\section*{Effective capacitance of a constant-phase element: the assumption that the median stands for the whole}

\subsection*{Conventions}

The time factor is $e^{+j\omega t}$, powers of $j\omega$ take their principal value, and all impedances and capacitances refer to unit area of electrode. The constant-phase element (CPE) has
\begin{equation}
Z_{\mathrm{CPE}}=\frac{1}{Q\,(j\omega)^{\alpha}},\qquad 0<\alpha<1 .
\label{cpe}
\end{equation}
It lies in parallel with a resistance $R_t$, and this pair lies in series with an ohmic resistance $R_e$. The parallel combination of the two resistances is
\begin{equation}
R_p=\frac{R_eR_t}{R_e+R_t}.
\label{rp}
\end{equation}
A \emph{surface} distribution means that parts of the electrode lying side by side have different time constants. A \emph{normal} distribution means that layers stacked perpendicular to the surface have different time constants; the word names a direction and not a Gaussian curve.

\subsection*{Statement}

\textbf{The two formulas.} The Brug capacitance for a surface distribution and the Hsu--Mansfeld capacitance for a normal distribution are
\begin{equation}
C_{\mathrm B}=Q^{1/\alpha}\left(\frac1{R_e}+\frac1{R_t}\right)^{(\alpha-1)/\alpha},
\qquad
C_{\mathrm{HM}}=Q^{1/\alpha}R_t^{(1-\alpha)/\alpha}.
\label{both}
\end{equation}

\textbf{The assumption.} Both formulas convert one time constant, the median $\tau_0$ of the distribution, into one capacitance. They give the capacitance of the whole electrode or film if every part has the median time constant.

\textbf{The correction.} Let the time constants follow the distribution that belongs to the CPE, cut off at $\tau_0/r$ and $r\tau_0$ with $r>1$ and renormalised. The total capacitance $C_{\mathrm{tot}}$ of the parallel surface elements and the series capacitance $C_{\mathrm{ser}}$ of the stacked layers are then
\begin{equation}
C_{\mathrm{tot}}=M\,C_{\mathrm B},\qquad
\frac1{C_{\mathrm{ser}}}=\frac{M}{C_{\mathrm{HM}}},
\label{corr}
\end{equation}
with the same factor $M>1$ for the same $\alpha$ and $r$. At fixed $r$ its expansion about $\alpha=1$ begins
\begin{equation}
M=1+(1-\alpha)\ln r+\dots ,
\label{first}
\end{equation}
where the omitted part, divided by $1-\alpha$, tends to zero as $\alpha\to1$. The Brug formula therefore gives too small a total capacitance, and the Hsu--Mansfeld formula too large a series capacitance. For fixed $\alpha<1$ the factor $M$ grows without bound as $r\to\infty$.

\subsection*{Size of the correction for a corroding metal film}

A model film of a wiring metal corrodes in dilute sulfuric acid. Its CPE exponent is $\alpha=$ 0.85. The other parameters are assumed: $R_e=$ 2 $\Omega\,\mathrm{cm}^2$, $R_t=$ 150 $\Omega\,\mathrm{cm}^2$, and a CPE impedance of modulus $Z_1=$ 12500 $\Omega\,\mathrm{cm}^2$ at $\omega=1/t_1$ with $t_1=$ 1 s. Hence $Q=t_1^{\alpha}/Z_1$. Here $\alpha$ and $Q$ are the parameters of the law before the distribution is cut off.

Read as a surface distribution, these data give $\tau_0=$ 33.7 $\mu$s and $C_{\mathrm B}=$ 17.1 $\mu\mathrm{F/cm}^2$. Read as a normal distribution, they give $\tau_0=$ 5.50 ms and $C_{\mathrm{HM}}=$ 36.7 $\mu\mathrm{F/cm}^2$. The two readings are alternative models of one spectrum.

The range $r$ is a further assumed parameter. The table lists three choices. The column $M$ is the full integral (\ref{M}) below, and the capacitances, in $\mu\mathrm{F/cm}^2$, use that column.

\begin{center}
\begin{tabular}{ccccc}
$r$ & $1+(1-\alpha)\ln r$ & $M$ & $C_{\mathrm{tot}}$ & $C_{\mathrm{ser}}$\\
\hline
3 & 1.16 & 1.13 & 19.2 & 32.6\\
10 & 1.35 & 1.35 & 23.1 & 27.1\\
30 & 1.51 & 1.60 & 27.3 & 22.9
\end{tabular}
\end{center}

For $r=$ 10 the first correction raises the total capacitance by 34.5 percent of $C_{\mathrm B}$; the full integral gives 35.4 percent. The two agree within a tenth of the correction. At $r=$ 3 the first-order term is larger than the full correction, and at $r=$ 30 it is smaller.

The full integral $M$ is compared with its first-order form $1+(1-\alpha)\ln r$ as the range $r$ varies, with $\alpha=$ 0.85 held fixed. The first-order form lies above $M$ at small $r$, meets it between $r=$ 3 and $r=$ 10, and falls increasingly below it at larger $r$.

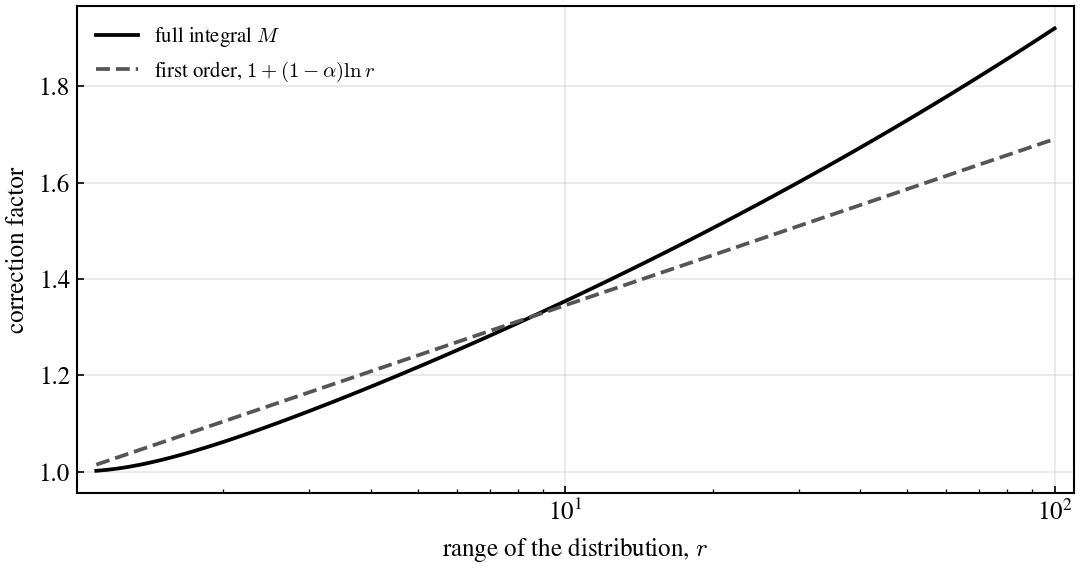

The correction acts in opposite directions on the two formulas. From (\ref{corr}), for a common $r$,
\begin{equation}
\frac{C_{\mathrm{ser}}}{C_{\mathrm{tot}}}=\frac{1}{M^2}\,\frac{C_{\mathrm{HM}}}{C_{\mathrm B}}
=\frac{1}{M^2}\left(1+\frac{R_t}{R_e}\right)^{(1-\alpha)/\alpha}.
\label{ratio}
\end{equation}
In the model film the uncorrected ratio $C_{\mathrm{HM}}/C_{\mathrm B}$ is 2.15, and at $r=$ 10 the corrected ratio is 1.17.

\subsection*{Proof 1: the two formulas and the place of the assumption}

\textbf{Surface distribution.} Divide the electrode into parallel elements with area fractions $a_i$. Let $R_e$ and $R_t$, referred to unit area, be the same for all elements, and let the capacitance per area $c_i$ vary. The admittance of the electrode is
\begin{equation}
Y=\sum_i a_i\left[R_e+\frac{R_t}{1+j\omega R_tc_i}\right]^{-1}
=\frac1{R_e}\left[1-\frac{R_t}{R_e+R_t}\sum_i\frac{a_i}{1+j\omega\tau_i}\right],
\qquad \tau_i=R_pc_i .
\label{ysurf}
\end{equation}
The second form follows by bringing each bracket to a common denominator. The circuit with the CPE has the admittance
\begin{equation}
Y=\frac1{R_e}\left[1-\frac{R_t}{R_e+R_t}\,\frac{1}{1+R_pQ(j\omega)^{\alpha}}\right].
\label{ycpe}
\end{equation}
Define $\tau_0$ by $\tau_0^{\alpha}=R_pQ$, so that the last fraction is $1/[1+(j\omega\tau_0)^{\alpha}]$. Now the assumption enters: all $\tau_i$ are replaced by $\tau_0$, and $\tau_0=R_pC$ is solved for a single $C$. The result is
\begin{equation}
C=\frac{(R_pQ)^{1/\alpha}}{R_p}=Q^{1/\alpha}R_p^{(1-\alpha)/\alpha},
\end{equation}
which is $C_{\mathrm B}$, since $1/R_p=1/R_e+1/R_t$.

\textbf{Normal distribution.} Let layers in series carry the shares $w_k$ of the resistance $R_t$, with $\sum_kw_k=1$. Layer $k$ has the resistance $w_kR_t$, the capacitance $C_k$ and the time constant $\tau_k=w_kR_tC_k$. The impedance is
\begin{equation}
Z-R_e=R_t\sum_k\frac{w_k}{1+j\omega\tau_k},
\label{znorm}
\end{equation}
while the parallel circuit of $R_t$ and the CPE gives $R_t/[1+(j\omega\tau_0)^{\alpha}]$ with $\tau_0^{\alpha}=R_tQ$. The same assumption, $\tau_0=R_tC$ with a single $C$, gives $C_{\mathrm{HM}}$.

\textbf{The apex.} With $x=\ln(\omega\tau_0)$,
\begin{equation}
-\mathrm{Im}\,\frac{1}{1+(j\omega\tau_0)^{\alpha}}
=\frac{\sin(\pi\alpha/2)}{2[\cosh(\alpha x)+\cos(\pi\alpha/2)]},
\label{loss}
\end{equation}
which is largest at $x=0$. So $1/\tau_0$ is the apex angular frequency of $-\mathrm{Im}\,Z$ for the normal distribution, and of $\mathrm{Im}\,Y$ for the surface distribution.

\textbf{What the assumption replaces.} The capacitances of parallel elements add, and those of layers in series add reciprocally. With angle brackets for the averages with weights $a_i$ or $w_k$,
\begin{equation}
C_{\mathrm{tot}}=\sum_ia_ic_i=\frac{\langle\tau\rangle}{R_p},\qquad
\frac1{C_{\mathrm{ser}}}=\sum_k\frac1{C_k}=R_t\left\langle\frac1\tau\right\rangle .
\label{means}
\end{equation}
Compared with $C_{\mathrm B}=\tau_0/R_p$ and $C_{\mathrm{HM}}=\tau_0/R_t$, the corrections are the factors $\langle\tau\rangle/\tau_0$ and $\tau_0\langle1/\tau\rangle$.

Both capacitances are limits of the impedance when the time constants are bounded above and below by positive values. Expanding (\ref{ysurf}) at low frequency and (\ref{znorm}) at high frequency gives
\begin{equation}
\lim_{\omega\to0}\frac{\mathrm{Im}\,Y}{\omega}=\left(\frac{R_t}{R_e+R_t}\right)^2C_{\mathrm{tot}},
\qquad
\lim_{\omega\to\infty}\left(-\omega\,\mathrm{Im}\,Z\right)=\frac1{C_{\mathrm{ser}}}.
\label{limits}
\end{equation}

\subsection*{Proof 2: the distribution behind the CPE}

Put $s=\ln(\tau/\tau_0)$. The density $G(s)$ has to satisfy
\begin{equation}
\int_{-\infty}^{\infty}\frac{G(s)\,ds}{1+ze^{s}}=\frac1{1+z^{\alpha}},\qquad z=j\omega\tau_0 .
\label{rep}
\end{equation}
The right side is analytic in the plane cut along the negative real axis, because $|\arg z^{\alpha}|\le\pi\alpha<\pi$ excludes $z^\alpha=-1$. It is bounded near the origin and vanishes at infinity. Cauchy's formula, with the contour drawn onto the cut, therefore gives
\begin{equation}
\frac1{1+z^{\alpha}}=\int_0^\infty\frac{\rho(t)\,dt}{t+z},\qquad
\rho(t)=-\frac1\pi\,\mathrm{Im}\,\frac1{1+t^{\alpha}e^{j\pi\alpha}} .
\end{equation}
The substitution $t=e^{-s}$ turns this into (\ref{rep}) with
\begin{equation}
G(s)=\frac{\sin\pi\alpha}{2\pi[\cosh(\alpha s)+\cos\pi\alpha]} .
\label{G}
\end{equation}
The density is positive, even in $s$ and decreasing in $|s|$. Evenness makes $\tau_0$ the median.

Cut off the density at $|s|=\Lambda=\ln r$. The remaining weight is
\begin{equation}
N=\int_{-\Lambda}^{\Lambda}G\,ds=\frac{2}{\pi\alpha}\arctan\left[\tan\frac{\pi\alpha}{2}\,\tanh\frac{\alpha\Lambda}{2}\right],
\label{N}
\end{equation}
as the substitution $v=\tanh(\alpha s/2)$ shows. The renormalised density is $G/N$ for $|s|\le\Lambda$ and zero elsewhere.

\subsection*{Proof 3: the cut-off leaves the apex in place}

A single time constant contributes $-\mathrm{Im}\,(1+j\omega\tau)^{-1}=1/[2\cosh(x+s)]$. The cut-off distribution contributes
\begin{equation}
B(x)=\frac1N\int_{-\Lambda}^{\Lambda}\frac{G(s)\,ds}{2\cosh(x+s)} .
\label{B}
\end{equation}
Because the cut-off density is even and does not increase with $|s|$, it is a superposition, with positive weights, of uniform densities on intervals $[-h,h]$. For one such interval
\begin{equation}
\frac{d}{dx}\int_{-h}^{h}\frac{ds}{2\cosh(x+s)}
=\frac12\left[\frac1{\cosh(x+h)}-\frac1{\cosh(x-h)}\right],
\label{box}
\end{equation}
which is negative for $x>0$, since there $|x+h|>|x-h|$. Hence $B$ falls for $x>0$. As $B$ is even, its maximum lies at $x=0$. The time $\tau_0$ read from the apex frequency, and with it $C_{\mathrm B}=\tau_0/R_p$ or $C_{\mathrm{HM}}=\tau_0/R_t$, is the same with and without the cut-off.

The height of the apex does change. By (\ref{loss}) the uncut law has the height $\frac12\tan(\pi\alpha/4)$, so an exponent inferred from the height of the cut-off arc would be
\begin{equation}
\alpha_{\mathrm{app}}=\frac4\pi\arctan[2B(0)] .
\end{equation}
For the model film with $r=$ 10 this is 0.881, which exceeds the exponent $\alpha=$ 0.85 of the uncut law. The exponent in (\ref{first}) is that of the uncut law.

\subsection*{Proof 4: the first correction}

Since the density is even, $\langle e^{s}\rangle=\langle e^{-s}\rangle=\langle\cosh s\rangle$. Both factors found after (\ref{means}) are therefore equal to
\begin{equation}
M=\frac1N\int_{-\Lambda}^{\Lambda}G(s)\cosh s\,ds ,
\label{M}
\end{equation}
which proves (\ref{corr}). Because $\cosh s>1$ for $s\ne0$, $M>1$.

Write $\varepsilon=1-\alpha$. Then $\sin\pi\alpha=\sin\pi\varepsilon$ and $\cos\pi\alpha=-\cos\pi\varepsilon$, and half-angle formulas give
\begin{equation}
M-1=\frac{\sin\pi\varepsilon}{2\pi N}\int_{-\Lambda}^{\Lambda}
\frac{\sinh^2(s/2)}{\sinh^2(\alpha s/2)+\sin^2(\pi\varepsilon/2)}\,ds .
\label{Mm1}
\end{equation}
Let $\varepsilon\to0$ at fixed $\Lambda$. By (\ref{N}), $N\to1$. The prefactor divided by $\varepsilon$ tends to $1/2$. The integrand tends to 1 for each $s\ne0$, and for $\alpha\ge1/2$ it is bounded by $\sinh^2(s/2)/\sinh^2(s/4)=4\cosh^2(s/4)$. Dominated convergence then gives
\begin{equation}
\lim_{\alpha\to1}\frac{M-1}{1-\alpha}=\frac12\,(2\Lambda)=\ln r ,
\end{equation}
which is (\ref{first}).

\textbf{The variance does not suffice.} Expanding $\cosh s$ to second order would replace $M-1$ by half the variance, $\langle s^2\rangle/2$. For each integer $n\ge1$, however, the same limit gives
\begin{equation}
\lim_{\alpha\to1}\frac{\langle s^{2n}\rangle}{1-\alpha}=\int_{-\Lambda}^{\Lambda}\frac{s^{2n}}{4\sinh^2(s/2)}\,ds ,
\end{equation}
so all even moments are of first order in $1-\alpha$, and all of them contribute to $\ln r$. In the model film with $r=$ 10, half the variance is 0.295, while $M-1$ is 0.354.

\textbf{Growth with the range.} For large $|s|$ the product $G(s)\cosh s$ approaches
\begin{equation}
\frac{\sin\pi\alpha}{2\pi}\,e^{(1-\alpha)|s|} ,
\end{equation}
which increases with $|s|$ when $\alpha<1$, while $N\to1$. The integral (\ref{M}) therefore diverges as $r\to\infty$. A CPE that holds at all frequencies fixes the median time constant but assigns no finite total capacitance to a surface distribution and no nonzero series capacitance to a normal one. The bounds of the distribution are the additional information that (\ref{corr}) requires.

\subsection*{Premises}

The correction rests on these premises: a linear response; for the surface case, $R_e$ and $R_t$ per unit area that are the same everywhere; for the normal case, layers in series, each a resistance in parallel with a capacitance; and a CPE distribution cut off symmetrically in $\ln\tau$ about its median. The expansion (\ref{first}) further takes $1-\alpha$ as small at fixed $r$.